\section*{Hydrogen budget for methane release from Ru(EtCp)$_2$ on Ru}

\textbf{Lecturer.} The ligand EtCp is ethylcyclopentadienyl, C$_5$H$_4$C$_2$H$_5$, so it holds 7 carbon and 9 hydrogen atoms. A Ru atom arrives with two of them. Let $c$ and $h$ be the numbers of carbon and hydrogen atoms in all ligands of one metal atom. Here $c=14$ and $h=18$. We want the largest amount of methane that can leave during the precursor pulse if the ligands supply all the hydrogen.

\textbf{Student.} Why not put $c=7$ and $h=9$? That is what the ligand is.

\textbf{Lecturer.} Because the answer is wanted per metal atom. Your choice gives methane per ligand, and you would then have to double it. Let $m$ be the number of methane molecules in the gas at the end of the pulse, divided by the number $N$ of metal atoms deposited. It is an average, so it may be a fraction. The claim is
\begin{equation}
m\le \min\left(c,\frac{h}{4}\right),
\label{eq:bound}
\end{equation}
and, if methane is the sole product that leaves, the surface residue has
\begin{equation}
\frac{\mathrm H}{\mathrm C}=\frac{h-4m}{c-m},\qquad m<c .
\label{eq:ratio}
\end{equation}
The ratio counts atoms. The residue means all carbon and hydrogen left on the surface, including any ligand that is still intact.

\textbf{Student.} What does ``no external hydrogen'' exclude?

\textbf{Lecturer.} Every hydrogen atom that did not arrive in a ligand of the $N$ deposited metal atoms. The Ru surface starts without adsorbed hydrogen, no hydrogen-bearing gas is added, and the chamber walls give none. I make the same demand of carbon: the surface starts without it, and no other source feeds the methane. The ligands contain carbon and hydrogen alone, and $c>0$.

\subsection*{First derivation: the closed ledger}

\textbf{Lecturer.} Compare the start of the pulse with its end. Let $n=mN$ methane molecules have left. Let other volatile products hold $C_v$ carbon and $H_v$ hydrogen atoms, and let the residue hold $C_s$ and $H_s$. Chemical reactions conserve the atoms of each element, so
\begin{equation}
Nc=n+C_v+C_s,\qquad Nh=4n+H_v+H_s .
\label{eq:ledger}
\end{equation}

\textbf{Student.} You have two equations and five unknowns. That cannot fix $n$.

\textbf{Lecturer.} It need not fix $n$, since we want a bound. The four numbers $C_v$, $C_s$, $H_v$ and $H_s$ count atoms, so none is negative. Dropping them from the right-hand sides gives
\begin{equation}
n\le Nc,\qquad 4n\le Nh .
\end{equation}
Divide the first inequality by $N$ and the second by $4N$. Then $m\le c$ and $m\le h/4$. Both must hold, so $m$ cannot exceed the smaller limit, which is (\ref{eq:bound}).

\textbf{Student.} And the residue?

\textbf{Lecturer.} Now add the premise that methane alone leaves, so $C_v=H_v=0$. The ledger gives
\begin{equation}
C_s=N(c-m),\qquad H_s=N(h-4m).
\end{equation}
For $m<c$ there is carbon to divide by, and the quotient $H_s/C_s$ is (\ref{eq:ratio}). The factor $N$ cancels.

\textbf{Student.} For our precursor the limit is $18/4$, or 4.5. Half a methane molecule does not exist. Shouldn't the bound be 4?

\textbf{Lecturer.} It depends on how far hydrogen may travel. Call a set of ligands a pool if hydrogen can pass freely among its members but not out of it. A pool with $C_p$ carbon and $H_p$ hydrogen atoms can make at most
\begin{equation}
n_p=\left\lfloor \min\left(C_p,\frac{H_p}{4}\right)\right\rfloor
\label{eq:pool}
\end{equation}
methane molecules, where the brackets mean rounding down to a whole number. The atom count permits this number: set aside $n_p$ carbon and $4n_p$ hydrogen atoms, and what remains is not negative.

\textbf{Student.} Then a single ligand makes 2 molecules and wastes one hydrogen atom. If the two ligands on one Ru atom share, they must do better.

\textbf{Lecturer.} Count them. Two separate ligands make $2+2=4$ molecules and leave $1+1=2$ hydrogen atoms. Two ligands that share have 18 hydrogen atoms, make 4 molecules and leave 2. The leftovers do not add up to the four atoms of another methane. Sharing within one molecule therefore leaves the maximum unchanged.

\textbf{Student.} So sharing does nothing?

\textbf{Lecturer.} It does something once four ligands share, for then the four leftover atoms make one more methane. Four ligands belong to two Ru atoms. Formula (\ref{eq:pool}) gives these maxima:

\begin{center}
\begin{tabular}{lccc}
Pool & CH$_4$ in pool & CH$_4$ per Ru & H left in pool\\
\hline
one ligand & 2 & 4 & 1\\
one Ru & 4 & 4 & 2\\
two Ru & 9 & 4.5 & 0\\
three Ru & 13 & 4.33 & 2
\end{tabular}
\end{center}

\textbf{Student.} Three Ru atoms do worse than two. I expected a larger pool to help.

\textbf{Lecturer.} A pool of $N$ Ru atoms holds $18N$ hydrogen atoms. For even $N$ this is a multiple of four, and the maximum per Ru is $9/2$. For odd $N$ two atoms are left over, which costs half a methane in the pool, so the maximum per Ru is
\begin{equation}
\frac92-\frac{1}{2N}.
\end{equation}
The loss tends to zero as $N$ grows. The bound $h/4$ is thus reached by every even pool and approached by the odd ones. That is the meaning of the fraction.

\textbf{Student.} Does it follow that the surface will make that much methane?

\textbf{Lecturer.} No. The ledger says which totals the atom count permits. It contains no rate and no energy, so it cannot say which of them a surface reaches.

\subsection*{Second derivation: the path of the residue}

\textbf{Student.} I distrust an argument that looks at the two ends and skips what lies between.

\textbf{Lecturer.} Then let us follow the residue while it loses methane, and ask where its path must end. Suppose that all $N$ precursor molecules are on the surface before the first methane leaves, that nothing but methane leaves, and that none returns. Let $N$ be so large that the number $s$ of methane molecules already released per metal atom may be treated as continuous. It runs from 0 to its final value $m$.

\textbf{Student.} What do you follow?

\textbf{Lecturer.} The composition. Let $C(s)$ be the carbon left on the surface per metal atom and $r(s)$ the atomic ratio H/C of the residue. At the start $C(0)=c$ and $r(0)=r_0=h/c$. A small release $ds$ removes $ds$ carbon atoms and $4\,ds$ hydrogen atoms per metal atom. The hydrogen on the surface is $rC$, so
\begin{equation}
dC=-ds,\qquad d(rC)=-4\,ds .
\end{equation}
The first relation integrates to $C=c-s$. In the second, the product rule gives $C\,dr+r\,dC=-4\,ds$. Insert $dC=-ds$ and collect the terms:
\begin{equation}
\frac{dr}{ds}=\frac{r-4}{c-s},\qquad 0\le s<c .
\label{eq:ode}
\end{equation}

\textbf{Student.} Why does the number 4 appear as a dividing line?

\textbf{Lecturer.} It is the H/C ratio of methane. If the residue has the same ratio, removing methane leaves the ratio unchanged. If the residue is poorer in hydrogen, methane takes more than a proportional share of hydrogen and $r$ falls. If it is richer, $r$ rises. The sign of $r-4$ in (\ref{eq:ode}) expresses these three cases.

\textbf{Student.} Could $r$ cross from one side of 4 to the other?

\textbf{Lecturer.} No. The constant $r=4$ solves (\ref{eq:ode}). The equation is linear with continuous coefficients for $s<c$, so two different solutions cannot meet there. A path that starts off the line stays on its side, and we may divide by $r-4$:
\begin{equation}
\int_{r_0}^{r(m)}\frac{dr}{r-4}=\int_0^m\frac{ds}{c-s}.
\end{equation}
Both integrals are logarithms:
\begin{equation}
\ln\frac{r(m)-4}{r_0-4}=\ln\frac{c}{c-m}.
\end{equation}
The argument on the left is positive because numerator and denominator have the same sign. Take exponentials and use $r_0c=h$:
\begin{equation}
r(m)=4+\frac{h-4c}{c-m}=\frac{h-4m}{c-m}.
\label{eq:path}
\end{equation}
For $r_0=4$ we have $h=4c$, and (\ref{eq:path}) returns the constant 4, so it covers that case too. This is the residue ratio (\ref{eq:ratio}).

\textbf{Student.} You have the ratio, but where is the bound?

\textbf{Lecturer.} It is the place where the path has to stop. A residue cannot have a negative ratio, and it cannot give up carbon it does not have. Take the three cases in turn.

If $h<4c$, then $r_0<4$ and $r$ falls. By (\ref{eq:path}) it reaches zero at $m=h/4$, which is smaller than $c$. The next methane would make $r$ negative, so release ends at $h/4$.

If $h>4c$, then $r$ starts above 4 and rises. It never reaches zero, so hydrogen does not stop the release. Carbon does, at $m=c$, which is smaller than $h/4$.

If $h=4c$, both run out together at $m=c=h/4$.

In each case the last possible $m$ is the smaller of $c$ and $h/4$. This is (\ref{eq:bound}) again.

\textbf{Student.} Give me a case in which carbon is the limit.

\textbf{Lecturer.} Take a model metal atom with one methyl and five hydride ligands. It has $c=1$ and $h=8$. Hydrogen would suffice for two methane molecules, but there is carbon for one. After its release the surface holds four hydrogen atoms and no carbon. The ratio H/C is then undefined, which is why (\ref{eq:ratio}) carries the condition $m<c$.

\subsection*{Numbers for the residue}

\textbf{Student.} For Ru(EtCp)$_2$ I would draw a straight line for H/C, from its initial value down to zero at the bound.

\textbf{Lecturer.} The hydrogen count falls on a straight line, but the ratio does not, because the carbon count falls as well. Differentiate (\ref{eq:ode}) once more:
\begin{equation}
\frac{d^2r}{ds^2}=\frac{2(r-4)}{(c-s)^2}.
\end{equation}
For $r<4$ this is negative, so the curve bends downward and lies above your line between the end points. The slope is −0.194 at the start and −0.421 at the bound, per methane released per Ru. The values along the way are:

\begin{center}
\begin{tabular}{cccc}
$m$ & C left per Ru & H left per Ru & H/C\\
\hline
0 & 14 & 18 & 1.29\\
1 & 13 & 14 & 1.08\\
2 & 12 & 10 & 0.833\\
3 & 11 & 6 & 0.545\\
4 & 10 & 2 & 0.200\\
4.5 & 9.5 & 0 & 0
\end{tabular}
\end{center}

\textbf{Student.} The last row still has a lot of carbon.

\textbf{Lecturer.} At least $c-h/4$ carbon atoms per Ru remain if methane is the sole product and no hydrogen is added. That is a fraction 0.679 of the carbon delivered. Under these premises, release of methane cannot clean the surface, however long the pulse lasts.

The H/C ratio of the residue lies above your straight line everywhere between the shared end points. Both are plotted against $m$ for Ru(EtCp)$_2$, with $c=14$ and $h=18$ held fixed and methane as the sole product. The ratio falls slowly at first and then more steeply, until both curves reach zero at $m=4.5$.

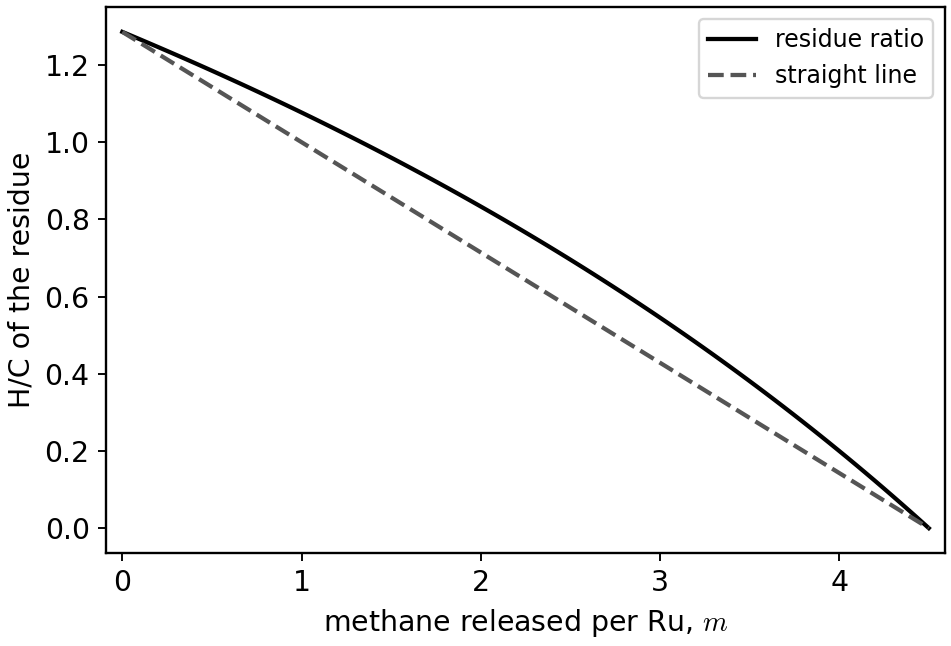

\textbf{Student.} Suppose I know the residue and not the gas. Can I go backwards?

\textbf{Lecturer.} Yes. Write $R$ for the measured H/C of the residue, with $R\ne4$. Multiply (\ref{eq:ratio}) by $c-m$ and solve for $m$:
\begin{equation}
m=\frac{h-Rc}{4-R}.
\label{eq:inverse}
\end{equation}
For a made-up reading $R=0.5$ this gives $m=3.14$ methane molecules per Ru. The inference needs the premise that nothing else left the surface. At $R=4$ the formula fails for good reason: the ratio then stays at 4 for every $m<c$ and carries no information about $m$.

\subsection*{What each route assumes}

\textbf{Student.} Both routes conserve atoms. Are they really two derivations?

\textbf{Lecturer.} They share that law and the closed supply of carbon and hydrogen. They differ in method. The first compares totals and uses the fact that counts are not negative. The second solves a differential equation for a composition and finds the end of its path. They also need different additional premises.

\textbf{Student.} Start with the ledger.

\textbf{Lecturer.} For the bound it needs conservation of carbon and hydrogen atoms, and no external source of either. It allows other products, because $C_v$ and $H_v$ may be positive. It allows any order of events: precursor may arrive while methane leaves, and methane may return to the surface, since $m$ counts what is in the gas at the end. It holds for any whole number $N$ of metal atoms. For the residue ratio it needs one more premise, that methane alone leaves.

\textbf{Student.} And the path?

\textbf{Lecturer.} The path needs the sole-product premise from its first line, so it gives the bound for that case. It also takes the precursor as fully adsorbed before release begins, methane as leaving for good, and $N$ as large enough for a continuous $s$. In return it shows how the residue changes on the way and why the two limits exchange roles at $h=4c$.

\textbf{Student.} Neither assumes that hydrogen moves between ligands?

\textbf{Lecturer.} Neither needs it for the upper bound, since a restriction on hydrogen cannot raise the permitted maximum. Sharing matters when you ask whether the bound can be reached. For Ru(EtCp)$_2$ the value $9/2$ requires hydrogen to pass between ligands of different Ru atoms, as the pools showed.

\subsection*{Two objections}

\textbf{Student.} Suppose one ligand per Ru picks up a hydrogen atom from the other and leaves as C$_7$H$_{10}$. Is the bound wrong then?

\textbf{Lecturer.} It still holds, but a sharper one applies. Let the other products carry away $p=C_v/N$ carbon and $q=H_v/N$ hydrogen atoms per metal atom. Since $C_s$ and $H_s$ in (\ref{eq:ledger}) are not negative,
\begin{equation}
m\le\min\left(c-p,\frac{h-q}{4}\right).
\end{equation}
With $p=7$ and $q=10$ the limit is $\min(7,2)=2$. If those two methane molecules leave, the residue is five carbon atoms per Ru and no hydrogen. The formula (\ref{eq:ratio}) with the original $c$ and $h$ does not apply to this residue, because its sole-product premise is broken.

\textbf{Student.} Now the opposite. I measure more methane than you permit.

\textbf{Lecturer.} Then the bound becomes a detector. Let $e$ be the external hydrogen atoms that enter the ledger per deposited metal atom. The hydrogen balance becomes $h+e=4m+(H_v+H_s)/N$, so
\begin{equation}
e\ge 4m-h .
\label{eq:external}
\end{equation}
Take made-up readings of 1.2 Ru atoms and 6.0 methane molecules per nm$^2$ in one pulse, and treat them as free of error. Their quotient is $m=5.0$, which exceeds 4.5. By (\ref{eq:external}) at least 2.0 external hydrogen atoms per Ru took part, or 2.4 per nm$^2$.

\textbf{Student.} Could that hydrogen come from precursor molecules that reacted but left without depositing their Ru?

\textbf{Lecturer.} Yes. Their Ru is not among the $N$ deposited atoms, so by our convention their hydrogen is external. The inequality gives a lower limit on the external hydrogen. It does not name the source.

\textbf{Student.} And if I measure less than the bound, have I shown that there was no external hydrogen?

\textbf{Lecturer.} No. When $4m\le h$, inequality (\ref{eq:external}) is satisfied by $e=0$ and by every positive $e$ as well. A reading above the bound proves an external supply, while a reading below it leaves the question open.